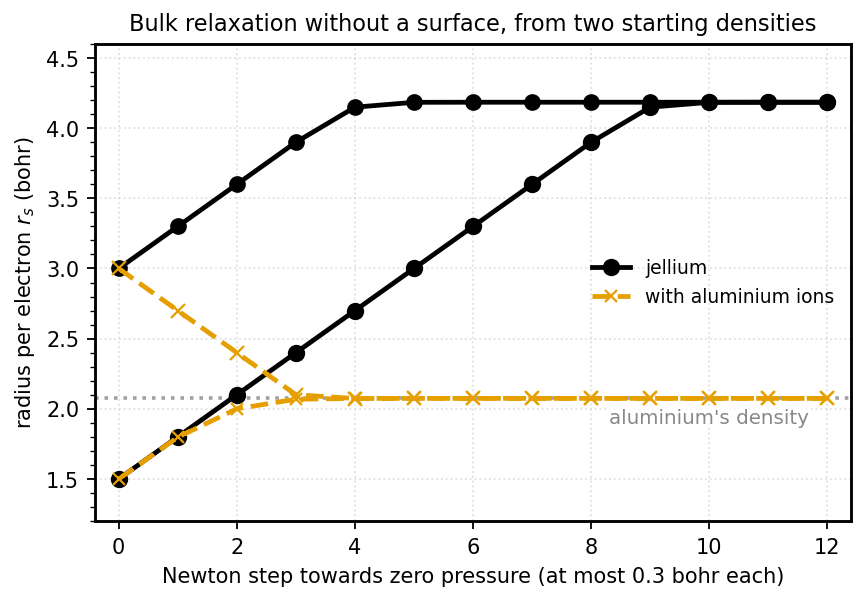

**Need.** A film of jellium (electrons on a rigid, uniform positive background) at aluminium's density has a computed surface energy of −0.60 J/m². Two explanations compete:

- **Edge:** spilling out over an abrupt background edge lowers the energy at any density.
- **Compression:** the bulk electrons are under pressure, and the surface lets them dilute; at this density the gain outweighs the surface's other costs.

Choose a control film that separates the two.

**Choosing the density.** The control should keep the abrupt edge and remove the bulk pressure. The black curves show where that is possible, since each point is a Newton step towards zero pressure in a bulk with no surface at all.

Follow the lower black curve through the dotted line and compare its stride there with the cap given on the horizontal axis. That stride rules out aluminium's density. The same check rules out $r_s=3.0$ bohr, where the upper black curve starts. The slope of these straight stretches records the cap, not the size of the pressure, so only a shrinking step signals that the target is near.

The usable density is the level at which the two black curves merge. **Set the film to $r_s=4.2$ bohr.** From the lower start this level is 2.7 bohr away, so at least nine steps are needed; the twelve drawn leave room to confirm the plateau.

**Margin.** The plateau can be read to about 0.05 bohr. Even at $r_s=4.0$ bohr, a miss of 0.2 bohr, cancelling the remaining pressure would change the surface energy by only 0.006 J/m². The edge explanation predicts a negative value, the compression explanation a positive one. Kohn–Sham films in the local density approximation give +0.15 J/m² at the plateau density, about 25 times that allowance.

**Closing the loophole.** This control also dilutes the electrons, by a factor $(4.2/2.07)^3\approx8$. An edge effect that is negative only at high density would therefore survive it. A second film must remove the pressure at fixed density.

The orange curves supply the setting. With model aluminium ions added, both starts settle on the dotted line. The ions' core radius was chosen to put the equilibrium there, so the agreement is a calibration, not a prediction. What matters is that the electrons keep their own pressure while the ions balance it. In the film, the ions' average effect is a constant potential, lower by 2.475 eV inside the background.

**Run the second film at $r_s=2.07$ bohr with this step.** It gives +0.92 J/m², a rise of about 1.5 J/m² at unchanged background density.

**Decision.** The first film keeps the bare edge and changes the density; the second keeps the density and changes the potential at the edge. Both are positive with the bulk in equilibrium, where dilution no longer pays. Plain jellium already turns positive near $r_s=2.4$ bohr, still under about 30 GPa, where the gain falls below the other costs. Compression is the explanation that accounts for both films with a single cause.